# How does the characteristic function of work lead to the Tasaki–Crooks relation?

An isolated quantum system starts in a thermal state $\rho_0$ and is driven from $H(0)$ to $H(\tau)$, with propagator $U$. I have been given the characteristic function of work as

$$G(u)=\mathrm{Tr}\left[U^\dagger e^{iuH(\tau)}\,U\,e^{-iuH(0)}\rho_0\right],$$

and I would like to get from there to $P_F(W)/P_R(-W)=e^{\beta(W-\Delta F)}$. I am stuck on three points.

1. Why are there two exponentials, instead of one exponential of a "work operator"?
2. What is reversed in the reverse process, and how does microreversibility produce the complex argument in $G_R(-u+i\beta)$?
3. How does this work out for a Cooper-pair box whose gate voltage is ramped in a finite time?

Could someone break this into steps that I can work through?

---

## Answer

The derivation rests on four premises.

1. **System.** The Hilbert space has finite dimension. The Hamiltonian $H(t)$ is Hermitian and piecewise continuous for $0\le t\le\tau$. Sudden jumps are allowed, also at the end points, and leave the state unchanged.
2. **Initial state.** The system starts in the Gibbs state $\rho_0=e^{-\beta H(0)}/Z(0)$, where $\beta=1/(k_BT)$ is positive and finite and $Z(t)=\mathrm{Tr}\,e^{-\beta H(t)}$.
3. **Evolution.** The system is isolated during the drive, so $i\hbar\,\dot U(t)=H(t)U(t)$ with $U(0)=1$. I write $U$ for $U(\tau)$.
4. **Work.** The energy is measured projectively at $t=0$ and at $t=\tau$. The work $W$ is the second result minus the first, so positive work is done on the system.

The free-energy difference is defined by

$$e^{-\beta\Delta F}=\frac{Z(\tau)}{Z(0)}.$$

It compares the Gibbs states of the two Hamiltonians at the same temperature, and the driven system is not assumed to reach the second of them.

Since $W$ takes finitely many values, I let $P(W)$ be the probability of the value $W$ and define

$$G(u)=\sum_W P(W)\,e^{iuW},$$

where $u$ has the dimension of an inverse energy. The subscripts $F$ and $R$ mark the forward and reverse processes.

### Problem 1. The characteristic function as a trace

*Find the joint probability of the two measured energies, allowing for degenerate levels, and write $G_F(u)$ as a single trace.*

**Solution.** Use the spectral decompositions

$$H(0)=\sum_n E_n\Pi_n,\qquad H(\tau)=\sum_m E'_m\Pi'_m,$$

where $\Pi_n$ and $\Pi'_m$ project onto the eigenspaces. A first result $E_n$ leaves the unnormalised state $\Pi_n\rho_0\Pi_n$, whose trace is the probability of that result. Because $\rho_0$ is a function of $H(0)$, this state equals $\Pi_n\rho_0$. It evolves with $U$, and the probability of finding first $E_n$ and then $E'_m$ is

$$q_{mn}=\mathrm{Tr}\left[\Pi'_m U\,\Pi_n\rho_0\,U^\dagger\right]=\mathrm{Tr}\left[U^\dagger\Pi'_m U\,\Pi_n\rho_0\right].\tag{1}$$

The probability $P_F(W)$ is the sum of the $q_{mn}$ with $E'_m-E_n=W$, so

$$G_F(u)=\sum_{m,n}e^{iuE'_m}\,e^{-iuE_n}\,q_{mn}.$$

The sum over $m$ turns $\Pi'_m$ into $e^{iuH(\tau)}$, and the sum over $n$ turns $\Pi_n$ into $e^{-iuH(0)}$:

$$\boxed{G_F(u)=\mathrm{Tr}\left[U^\dagger e^{iuH(\tau)}\,U\,e^{-iuH(0)}\rho_0\right]}\tag{2}$$

Each measurement thus contributes one exponential. Setting $u=0$ gives $G_F(0)=\mathrm{Tr}\,\rho_0=1$, the normalisation of $P_F$. As a finite sum of exponentials, $G_F$ is analytic in the whole complex $u$ plane, and (2) holds for complex $u$ as well.

### Problem 2. Comparison with a work operator

*Let $A=U^\dagger H(\tau)U$ and $B=H(0)$. Compare the first three moments of $W$ with those of the operator $A-B$ in the state $\rho_0$.*

**Solution.** Equation (2) reads $G_F(u)=\mathrm{Tr}[e^{iuA}e^{-iuB}\rho_0]$. Expanding in powers of $iu$ gives

$$\langle W^k\rangle=\sum_{j=0}^{k}\binom kj\,\mathrm{Tr}\left[A^j(-B)^{k-j}\rho_0\right],$$

with every $A$ to the left of every $B$. In the expansion of $\mathrm{Tr}[(A-B)^k\rho_0]$ all orderings occur. A factor $B$ at the far left can be carried around the trace and through $\rho_0$, with which it commutes, to the far right of the product. For $k=1$ and $k=2$ this brings all terms into the same order, so

$$\langle W\rangle=\mathrm{Tr}[(A-B)\rho_0],\qquad\langle W^2\rangle=\mathrm{Tr}[(A-B)^2\rho_0].$$

For $k=3$ the term $ABA$ is left over, because its $B$ stands between two factors $A$:

$$\langle W^3\rangle-\mathrm{Tr}[(A-B)^3\rho_0]=\mathrm{Tr}\left[(ABA-A^2B)\rho_0\right].$$

Take an eigenbasis of $B$ with energies $E_j$ and Gibbs populations $r_j$. The right side is $\sum_{j,l}r_j(E_l-E_j)|A_{jl}|^2$, and collecting the terms $(j,l)$ and $(l,j)$ gives

$$\langle W^3\rangle-\mathrm{Tr}[(A-B)^3\rho_0]=\sum_{j<l}(r_j-r_l)(E_l-E_j)\,|A_{jl}|^2.\tag{3}$$

The populations fall with energy, so no term is negative. The sum is positive as soon as $A$ connects two states of different energy, that is, whenever $[A,B]\neq0$. If instead $[A,B]=0$, the two exponentials combine into $e^{iu(A-B)}$. Hence $W$ has the distribution of the observable $A-B$ if and only if $A$ and $B$ commute.

### Problem 3. Microreversibility

*Let $\Theta$ be the time-reversal operator. It is antiunitary: $\Theta z=z^*\Theta$ for a complex number $z$, and $\langle\Theta\phi|\Theta\psi\rangle=\langle\phi|\psi\rangle^*$. Define the reverse protocol by*

$$H_R(t)=\Theta\,H(\tau-t)\,\Theta^{-1}.\tag{4}$$

*Express its propagator $U_R$ over the full interval through $U$. Also find how $\Theta$ acts on exponentials and traces.*

**Solution.** Definition (4) runs the schedule backwards and changes the sign of every term that is odd under time reversal, such as the coupling of a spin to a magnetic field. Consider

$$\tilde U(t)=\Theta\,U(\tau-t)\,U^\dagger\,\Theta^{-1},$$

which satisfies $\tilde U(0)=1$. In $i\hbar\,d\tilde U/dt$, one minus sign comes from the argument $\tau-t$ and a second from moving $i$ through $\Theta$. They cancel, leaving

$$i\hbar\frac{d\tilde U}{dt}=\Theta\,H(\tau-t)\,U(\tau-t)\,U^\dagger\,\Theta^{-1}=H_R(t)\,\tilde U(t).$$

The solution of this linear equation with a given initial value is unique, so $\tilde U(t)$ is the propagator of the reverse protocol. At $t=\tau$,

$$\boxed{U_R=\Theta\,U^\dagger\,\Theta^{-1}}\tag{5}$$

This is microreversibility. Taking the inverse gives $U_R^\dagger=\Theta U\Theta^{-1}$.

For a Hermitian $H$, a linear operator $X$ and a complex number $z$, we also have

$$e^{z\,\Theta H\Theta^{-1}}=\Theta\,e^{z^*H}\,\Theta^{-1},\qquad\mathrm{Tr}\left[\Theta X\Theta^{-1}\right]=\mathrm{Tr}\,X^\dagger.\tag{6}$$

The first rule follows term by term from the power series. For the second, take an orthonormal basis $|k\rangle$ and evaluate the trace in the basis $\Theta|k\rangle$, which is orthonormal too. Each diagonal element is $\langle\Theta k|\Theta Xk\rangle=\langle k|X|k\rangle^*$, and these add up to $\mathrm{Tr}\,X^\dagger$.

### Problem 4. The symmetry of the characteristic function

*The reverse process starts in the Gibbs state of $H_R(0)$ at the same $\beta$, evolves under $H_R(t)$, and has its work defined by two energy measurements. Relate $G_R$ to $G_F$.*

**Solution.** By (6), the initial partition function of the reverse process is $\mathrm{Tr}\,e^{-\beta H_R(0)}=Z(\tau)$. This process satisfies all four premises, so (2) applies to it. Merging the Gibbs factor with the neighbouring exponential, we have for complex $v$

$$Z(\tau)\,G_R(v)=\mathrm{Tr}\left[U_R^\dagger\,e^{ivH_R(\tau)}\,U_R\,e^{-(iv+\beta)H_R(0)}\right].$$

Insert (4), (5) and the first rule of (6). Adjacent factors $\Theta^{-1}\Theta$ cancel, and the operator in the trace becomes $\Theta X\Theta^{-1}$ with

$$X=U\,e^{(iv)^*H(0)}\,U^\dagger\,e^{-(iv+\beta)^*H(\tau)}.$$

The second rule of (6) replaces the trace by that of $X^\dagger$, which reverses the order of the factors and removes the complex conjugations:

$$Z(\tau)\,G_R(v)=\mathrm{Tr}\left[e^{-(iv+\beta)H(\tau)}\,U\,e^{ivH(0)}\,U^\dagger\right].$$

For the forward process, (2) and the cyclic property of the trace give

$$Z(0)\,G_F(u)=\mathrm{Tr}\left[e^{iuH(\tau)}\,U\,e^{-(iu+\beta)H(0)}\,U^\dagger\right].$$

The two traces coincide when $-(iv+\beta)=iu$ and $iv=-(iu+\beta)$. Both conditions are solved by $v=-u+i\beta$, so

$$\boxed{Z(0)\,G_F(u)=Z(\tau)\,G_R(-u+i\beta)}\tag{7}$$

The sign change of $u$ exchanges the roles of the first and second measurements. The shift by $i\beta$ moves the Gibbs factor from $H(\tau)$, where the reverse process has it, to $H(0)$, where the forward process has it.

### Problem 5. The Tasaki–Crooks relation

*Show that (7) is equivalent to a relation between $P_F(W)$ and $P_R(-W)$. Deduce the value of $\langle e^{-\beta W}\rangle$ and a bound on the mean work.*

**Solution.** Write the reverse work as $-W$. Its exponential factor in $G_R(-u+i\beta)$ is $e^{i(-u+i\beta)(-W)}=e^{iuW}e^{\beta W}$, so (7) says

$$Z(0)\sum_W P_F(W)\,e^{iuW}=Z(\tau)\sum_W P_R(-W)\,e^{\beta W}e^{iuW}.$$

Multiply by $e^{-iuW'}$, average over real $u$ from $-L$ to $L$, and let $L\to\infty$. The average of $e^{iu(W-W')}$ tends to 1 for $W=W'$ and to 0 otherwise. The coefficients on the two sides therefore agree one by one:

$$Z(0)\,P_F(W)=Z(\tau)\,e^{\beta W}P_R(-W).$$

In particular, $P_F(W)$ and $P_R(-W)$ vanish together. For every work value that occurs,

$$\boxed{\frac{P_F(W)}{P_R(-W)}=e^{\beta(W-\Delta F)}}\tag{8}$$

This is the Tasaki–Crooks relation. Multiplying the coefficient equation by $e^{iuW}$ and summing over $W$ restores (7), so the two statements are equivalent. No premise restricts the speed of the drive.

Setting $u=i\beta$ in (7) and using $G_R(0)=1$ gives the Jarzynski equality,

$$\langle e^{-\beta W}\rangle=G_F(i\beta)=e^{-\beta\Delta F}.\tag{9}$$

Next, average the logarithm of (8) with $P_F$ and use $\ln x\ge1-1/x$:

$$\beta\left(\langle W\rangle-\Delta F\right)=\sum_W P_F(W)\ln\frac{P_F(W)}{P_R(-W)}\ge\sum_W\left[P_F(W)-P_R(-W)\right]=0.\tag{10}$$

I call $\langle W\rangle-\Delta F$ the dissipated work. Equality in (10) requires every ratio to be 1, which by (8) means that every occurring $W$ equals $\Delta F$. The dissipated work is therefore positive whenever the work takes more than one value.

### Problem 6. Why the reverse protocol contains $\Theta$

*Take three states $|0\rangle,|1\rangle,|2\rangle$, with $\Theta$ the complex conjugation in this basis. Let $H(0)=H(\tau)=\mathrm{diag}(0,\delta,3\delta)$ with $\delta>0$. For $0<t<\tau$ let the Hamiltonian be*

$$H_1=\frac{2\pi i\hbar}{3\sqrt3\,\tau}\left(M-M^\dagger\right),$$

*where $M$ is the cyclic shift $|0\rangle\to|1\rangle\to|2\rangle\to|0\rangle$. Test (8) with and without $\Theta$ in (4).*

**Solution.** The eigenvalues of $M$ are $1$ and $e^{\pm2\pi i/3}$. On the same eigenvectors, $M-M^\dagger$ has the eigenvalues $0$ and $\pm i\sqrt3$, so $-iH_1\tau/\hbar$ has $0$ and $\pm2\pi i/3$. Hence $U=M$. The forward work values are $\delta$, $2\delta$ and $-3\delta$, with probabilities $1/Z$, $e^{-\beta\delta}/Z$ and $e^{-3\beta\delta}/Z$, where $Z=Z(0)=Z(\tau)$ and $\Delta F=0$.

Running the schedule backwards without $\Theta$ reproduces the forward protocol. The values $-\delta$, $-2\delta$ and $3\delta$ then have probability zero, and (8) is violated.

With $\Theta$, the imaginary matrix $H_1$ changes sign and $U_R=M^\dagger$. The reverse work values are $-\delta$, $-2\delta$ and $3\delta$, with probabilities $e^{-\beta\delta}/Z$, $e^{-3\beta\delta}/Z$ and $1/Z$. The three ratios are $e^{\beta\delta}$, $e^{2\beta\delta}$ and $e^{-3\beta\delta}$, as (8) requires.

### Problem 7. The Cooper-pair box and its time reverse

*Model the box as a superconducting island with $N$ extra Cooper pairs and charging energy $4E_C(N-n_g)^2$. Here $E_C=e^2/(2C_\Sigma)$ and $n_g=C_gV_g/(2e)$, with $e$ the elementary charge, $C_\Sigma$ the total capacitance, $C_g$ the gate capacitance and $V_g$ the gate voltage. A Josephson junction couples neighbouring charge states with the constant matrix element $-E_J/2$, where $E_J>0$. As a premise of the model, keep the two states $N=0$ and $N=1$, with no quasiparticles and no environment during the ramp. Find the levels and the reverse protocol.*

**Solution.** Use Pauli matrices in the charge basis, with $\sigma_z=|0\rangle\langle0|-|1\rangle\langle1|$. The diagonal elements are $4E_Cn_g^2$ and $4E_C(1-n_g)^2$. Calling their difference $\varepsilon$ and their mean $c$, we get

$$H=c+\frac{\varepsilon}{2}\sigma_z-\frac{E_J}{2}\sigma_x,\qquad\varepsilon=4E_C(2n_g-1),\qquad c=E_C+\frac{\varepsilon^2}{16E_C}.$$

The scalar $c(t)$ multiplies $U$ by a phase and cancels from the Gibbs populations, so it changes none of the probabilities (1). It shifts every forward work value and $\Delta F$ by the same amount $\Delta c=c(\tau)-c(0)$, and every reverse work value by $-\Delta c$. Relation (8) is unaffected, and from here on I measure energies from $c(t)$.

Define an angle $\theta$ between $-\pi/2$ and $\pi/2$, an energy $\Omega$ and a real rotation matrix $Y$ by

$$\tan\theta=\frac{\varepsilon}{E_J},\qquad\Omega=\sqrt{\varepsilon^2+E_J^2}=\frac{E_J}{\cos\theta},\qquad Y(\theta)=e^{-i\theta\sigma_y/2}.$$

Since $Y\sigma_xY^\dagger=\sigma_x\cos\theta-\sigma_z\sin\theta$, the Hamiltonian is

$$H=-\frac{\Omega}{2}\,Y(\theta)\,\sigma_x\,Y^\dagger(\theta).\tag{11}$$

Let $|\pm\rangle$ be the eigenvectors of $\sigma_x$ with eigenvalues $\pm1$. The ground state is $|g\rangle=Y|+\rangle$ with energy $-\Omega/2$, and the excited state is $|e\rangle=Y|-\rangle$ with energy $+\Omega/2$.

Time reversal has to preserve the charge and reverse the current. The pair number is $N=(1-\sigma_z)/2$, and its rate of change is $(i/\hbar)[H,N]=E_J\sigma_y/(2\hbar)$. Complex conjugation in the charge basis preserves the first and reverses the second, so I take it as $\Theta$. The Hamiltonian is real in this basis, and (4) and (5) become

$$H_R(t)=H(\tau-t),\qquad U_R=U^{\mathsf T},$$

where $\mathsf T$ denotes the transpose. For this box, the reverse protocol is the gate ramp run backwards.

### Problem 8. The propagator of a gate ramp

*Raise the gate charge so that $\theta$ goes from $\theta_0$ to $\theta_\tau>\theta_0$, with $s=\sin\theta$ linear in time:*

$$n_g(t)=\frac12+\frac{E_J}{8E_C}\,\frac{s(t)}{\sqrt{1-s(t)^2}},\qquad s(t)=\sin\theta_0+(\sin\theta_\tau-\sin\theta_0)\frac t\tau.$$

*Find $U$ and the probability $p$ of a transition between the levels. Verify microreversibility.*

**Solution.** Differentiating $s=\sin\theta$ gives $\dot\theta\cos\theta=(\sin\theta_\tau-\sin\theta_0)/\tau$. With $\Omega=E_J/\cos\theta$, this is

$$\hbar\dot\theta=\kappa\,\Omega,\qquad\kappa=\frac{\hbar\,(\sin\theta_\tau-\sin\theta_0)}{E_J\,\tau},$$

where the dimensionless speed $\kappa$ is constant along the ramp. Write $U(t)=Y(\theta)\,S\,Y^\dagger(\theta_0)$, with $S=1$ at $t=0$. Using (11) and $Y^\dagger\dot Y=-i\dot\theta\sigma_y/2$, the Schrödinger equation becomes

$$i\hbar\dot S=-\frac12\left(\Omega\,\sigma_x+\hbar\dot\theta\,\sigma_y\right)S,\qquad\text{so}\qquad\frac{dS}{d\theta}=\frac i2\left(\frac{\sigma_x}{\kappa}+\sigma_y\right)S.$$

The last equation has constant coefficients. With $\Delta\theta=\theta_\tau-\theta_0$, its solution at the end of the ramp is

$$S=\exp\left[\frac{i\Delta\theta}{2}\left(\frac{\sigma_x}{\kappa}+\sigma_y\right)\right]=\cos\chi+i\sin\chi\,\frac{\sigma_x+\kappa\sigma_y}{\sqrt{1+\kappa^2}},\qquad\chi=\frac{\Delta\theta\sqrt{1+\kappa^2}}{2\kappa}.$$

The amplitude for going from the initial ground state to the final excited state is $\langle-|S|+\rangle$. The unit matrix and $\sigma_x$ do not contribute to it, and $|\langle-|\sigma_y|+\rangle|=1$, so

$$p=\frac{\kappa^2}{1+\kappa^2}\,\sin^2\chi.\tag{12}$$

The transition from $e$ to $g$ has the same probability, and each level is kept with probability $1-p$. For a slow ramp, $p\le\kappa^2\to0$. For a sudden one, $\kappa\to\infty$ and $p\to\sin^2(\Delta\theta/2)$.

On the backward ramp both $\kappa$ and $\Delta\theta$ change sign, which gives

$$S_R=\exp\left[\frac{i\Delta\theta}{2}\left(\frac{\sigma_x}{\kappa}-\sigma_y\right)\right]=S^{\mathsf T},$$

because $\sigma_x$ is symmetric and $\sigma_y$ is antisymmetric. Since $Y$ is real, $U_R=Y(\theta_0)\,S^{\mathsf T}\,Y^\dagger(\theta_\tau)=U^{\mathsf T}$, in agreement with (5). The backward ramp therefore has the same transition probability $p$.

### Problem 9. Work statistics of the box

*Let $a=\Omega(0)/2$ and $b=\Omega(\tau)/2$, with $a\neq b$ and $p>0$. Find both work distributions, verify (7) and (8), and compute the mean work.*

**Solution.** The partition functions are $Z(0)=2\cosh\beta a$ and $Z(\tau)=2\cosh\beta b$, so

$$\Delta F=-\frac1\beta\ln\frac{\cosh\beta b}{\cosh\beta a}.\tag{13}$$

Each probability is an initial Gibbs population times $p$ or $1-p$. The reverse partner of a forward transition starts in the level where the forward one ends.

| Forward transition | $W$ | $Z(0)\,P_F(W)$ | $Z(\tau)\,P_R(-W)$ |
|---|---|---|---|
| $g\to g$ | $a-b$ | $(1-p)\,e^{\beta a}$ | $(1-p)\,e^{\beta b}$ |
| $g\to e$ | $a+b$ | $p\,e^{\beta a}$ | $p\,e^{-\beta b}$ |
| $e\to g$ | $-a-b$ | $p\,e^{-\beta a}$ | $p\,e^{\beta b}$ |
| $e\to e$ | $b-a$ | $(1-p)\,e^{-\beta a}$ | $(1-p)\,e^{-\beta b}$ |

In each row the third entry divided by the fourth is $e^{\beta W}$, which is (8). The ramp duration enters through $p$, and $p$ cancels from every ratio.

Summing the rows with their exponential factors gives

$$Z(0)\,G_F(u)=2(1-p)\cosh\left[\beta a+iu(a-b)\right]+2p\cosh\left[\beta a+iu(a+b)\right],\tag{14}$$

$$Z(\tau)\,G_R(v)=2(1-p)\cosh\left[\beta b+iv(b-a)\right]+2p\cosh\left[\beta b+iv(a+b)\right].$$

At $v=-u+i\beta$ we have $iv=-iu-\beta$. The two arguments in the second line become $\beta a+iu(a-b)$ and $-\beta a-iu(a+b)$. Since the hyperbolic cosine is even, the two lines agree, which is (7).

The mean work is $-i\,dG_F/du$ at $u=0$:

$$\langle W\rangle=\left[a-(1-2p)\,b\right]\tanh\beta a.\tag{15}$$

In the slow limit $p\to0$ the work still takes the two values $\pm(a-b)$. By Problem 5 the dissipated work then stays positive. The isolated box keeps its initial populations, and these differ from the Gibbs populations for the final level spacing.

### Problem 10. A ramp through the degeneracy point

*Take the assumed model parameters $E_C$ = 0.1 meV and $E_J$ = 0.01 meV. At $T$ = 0.1 K, ramp the gate charge from $n_g$ = 0.47 to 0.51 in $\tau$ = 200 ps, with the shape of Problem 8. Evaluate both distributions and the dissipated work. How much do the runs with $W<\Delta F$ contribute to the Jarzynski average?*

**Solution.** The thermal energy is $k_BT$ = 8.62 μeV. The bias $\varepsilon$ runs from -24.0 μeV to 8.0 μeV, passing through zero at $n_g=1/2$, where the two charge states have the same charging energy. The half-spacings are $a$ = 13.00 μeV and $b$ = 6.40 μeV, and (13) gives $\Delta F$ = 5.25 μeV. Restoring the scalar term of Problem 7 would add $\Delta c$ = -0.32 μeV to $\Delta F$ and to each forward work value.

The end angles are $\theta_0$ = −1.18 rad and $\theta_\tau$ = 0.675 rad. They give $\kappa$ = 0.509 and $\chi$ = 2.04 rad, so the transition probability (12) is $p$ = 0.164. The table of Problem 9 becomes:

| Forward transition | $W$ (μeV) | $P_F(W)$ | $P_R(-W)$ | $P_F(W)/P_R(-W)$ | $e^{\beta(W-\Delta F)}$ |
|---|---|---|---|---|---|
| $g\to g$ | 6.60 | 0.7969 | 0.6817 | 1.17 | 1.17 |
| $g\to e$ | 19.40 | 0.1564 | 0.03028 | 5.17 | 5.17 |
| $e\to g$ | -19.40 | 0.007656 | 0.1338 | 0.0572 | 0.0572 |
| $e\to e$ | -6.60 | 0.03900 | 0.1542 | 0.253 | 0.253 |

The last two columns agree, as (8) requires. For the characteristic functions take $u=\beta$ in (14). Both $Z(0)\,G_F(\beta)$ and $Z(\tau)\,G_R(-\beta+i\beta)$ have real part 2.37 and imaginary part 3.04.

From (15), the mean work is 7.89 μeV, so the dissipated work is 2.64 μeV. Between the same end points, the dissipated work tends to 0.73 μeV for a slow ramp. For a sudden ramp, where $p$ tends to 0.638, it tends to 8.14 μeV.

The dissipated work falls from the sudden limit all the way to the slow one already at $\tau$ = 331 ps, and then rebounds in ever smaller oscillations. The curve follows from (12), (13) and (15) when only the ramp duration is varied, with $E_C$, $E_J$, the end points and $T$ = 0.1 K held fixed. It touches the slow limit whenever $\chi$ is a multiple of $\pi$, so that $p=0$, but no duration brings it lower.

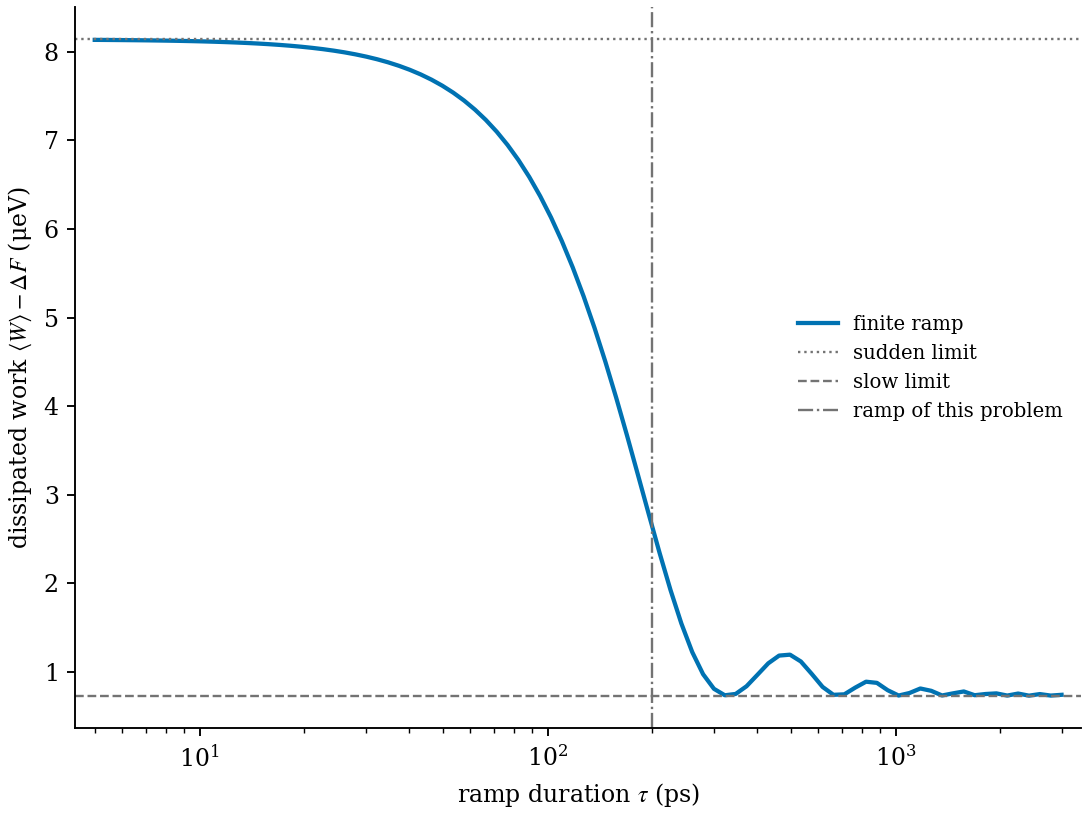

The two transitions that start in the excited state are the ones with $W<\Delta F$, and together they have probability 0.0467. By (8), each work value contributes $P_F(W)\,e^{-\beta(W-\Delta F)}=P_R(-W)$ to the average $\langle e^{-\beta(W-\Delta F)}\rangle$, which equals 1 by (9). In this two-state model, the runs with $W<\Delta F$ therefore make up 4.7 % of all forward ramps and supply 28.8 % of the Jarzynski average.